# Open area and the height of plated gold bumps

## Problem

A 150 mm compound-semiconductor wafer with 500 dies is plated with gold from a sulfite bath, through resist 25 µm thick, at a constant total current $I$ = 15 mA. Three regions are open:

1. Round bumps: 200 per die, drawn diameter $d$ = 50 µm.
2. Square bumps: 20 per die, drawn side $s$ = 100 µm.
3. Test fields: total area 0.5 cm².

Take gold to be reduced from Au(I), so $n=1$ electron per atom, and use the Faraday constant $F$ = 96485 C/mol. Assume a molar volume $V$ = 10 cm³/mol and a current efficiency $\eta$ = 0.95. The results belong to this model deposit.

**(a)** What plating time gives a mean height of 20 µm?

**(b)** Every bump opening prints 1 µm larger in diameter or side, while test-field area, current and time stay unchanged. Find the mean height and the corrected time.

**(c)** On the uncorrected wafer of (b), suppose the round and square bumps average 19.0 µm and 19.6 µm. Find the test-field height.

## Solution

### Charge balance

Take the seed layer as flat, the resist walls as vertical and the deposit as void-free and below the resist top. All current enters the listed openings, and $\eta$ and $V$ are uniform and constant.

Region $k$ has open area $A_k$, average height $h_k$ and cathodic current $I_k$, counted positive. By Faraday's law it gains $\eta I_k\,dt/(nF)$ moles in time $dt$, so

$$A_k\,dh_k=\frac{\eta V}{nF}\,I_k\,dt .$$

The currents may redistribute during plating, but $\sum_k I_k=I$. Summing and integrating from zero height gives the deposited volume

$$\Omega=\sum_k A_kh_k=\frac{\eta ItV}{nF}.$$

With total open area $A=\sum_k A_k$, the **area-weighted** mean height is

$$\bar h=\frac{\sum_k A_kh_k}{A}=\frac{\eta ItV}{nFA}.$$

### (a) Plating time

With $N_1$ round and $N_2$ square bumps on the wafer, $A_1=N_1\pi d^2/4$ and $A_2=N_2s^2$.

| Region | Drawn area (cm²) | Printed area (cm²) |
|---|---|---|
| Round bumps | 1.963 | 2.043 |
| Square bumps | 1.000 | 1.020 |
| Test fields | 0.500 | 0.500 |
| Total | 3.463 | 3.563 |

The drawn pattern requires

$\Omega=A\bar h$ = 3.463 cm² × 20 µm = 0.006927 cm³.

The charge is

$Q=nF\Omega/(\eta V)$ = (96485 C/mol × 0.006927 cm³)/(0.95 × 10 cm³/mol) = 70.35 C,

so $t=Q/I$ = 4690 s, or 78.2 min.

### (b) Area error

Write the printed area as $A'=A(1+\delta)$; here $\delta$ = 2.87 %. The unchanged charge deposits the same volume, so $\bar h'=\bar h/(1+\delta)$ and

$$\frac{\bar h'-\bar h}{\bar h}=-\frac{\delta}{1+\delta}=-\delta+\frac{\delta^2}{1+\delta}.$$

**To first order in $\delta$, the relative errors in open area and mean height are equal and opposite.** The full expression gives $\bar h'$ = 19.44 µm, a change of -2.79 %. The second-order term contributes 0.08 percentage points.

The full change in mean height, $-\delta/(1+\delta)$, is compared with the first-order estimate $-\delta$ as the bump openings print progressively larger, with the test-field area fixed at 0.5 cm², the current at 15 mA and the time at 78.2 min. The two curves nearly coincide at the 1 µm oversize considered here. For larger openings the first-order estimate increasingly overstates the loss of height, by $\delta^2/(1+\delta)$.

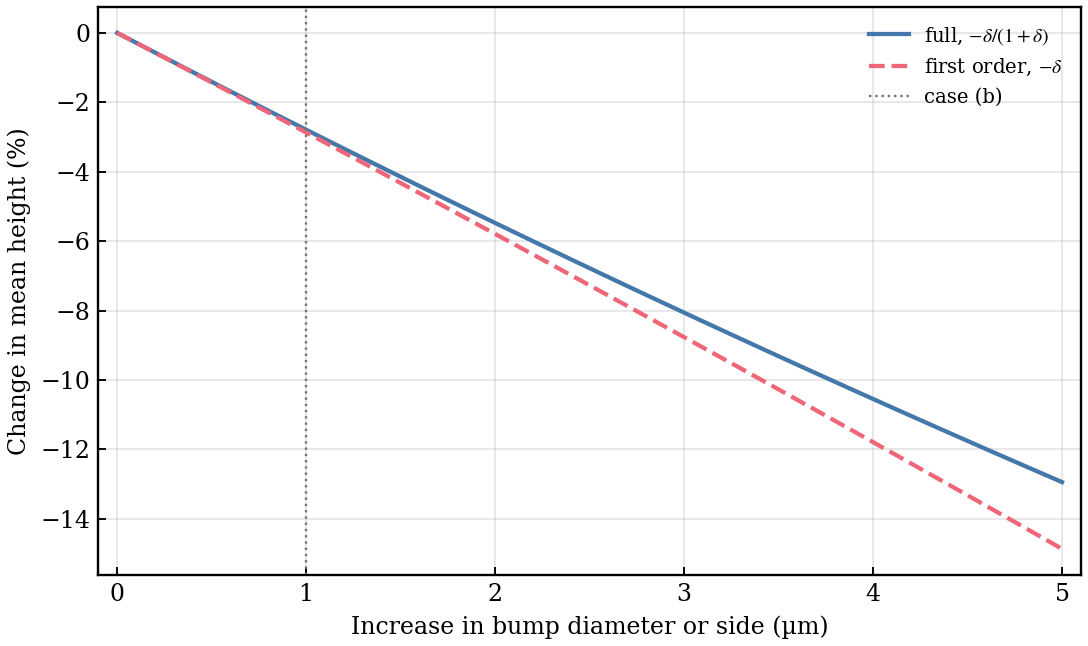

Restoring the target requires $1+\delta$ times the charge, hence 80.4 min at the same current.

### (c) Regional height

The balance is one equation for three heights, so two readings determine the third. Using the printed areas,

$h_3=(\Omega-A_1'h_1-A_2'h_2)/A_3$ = 0.001046 cm³ / 0.5 cm² = 20.9 µm.

All three heights lie below the resist top, consistent with the premise. The test fields exceed the target although the mean falls short: the total charge fixes the weighted mean, while the division of current sets the individual heights.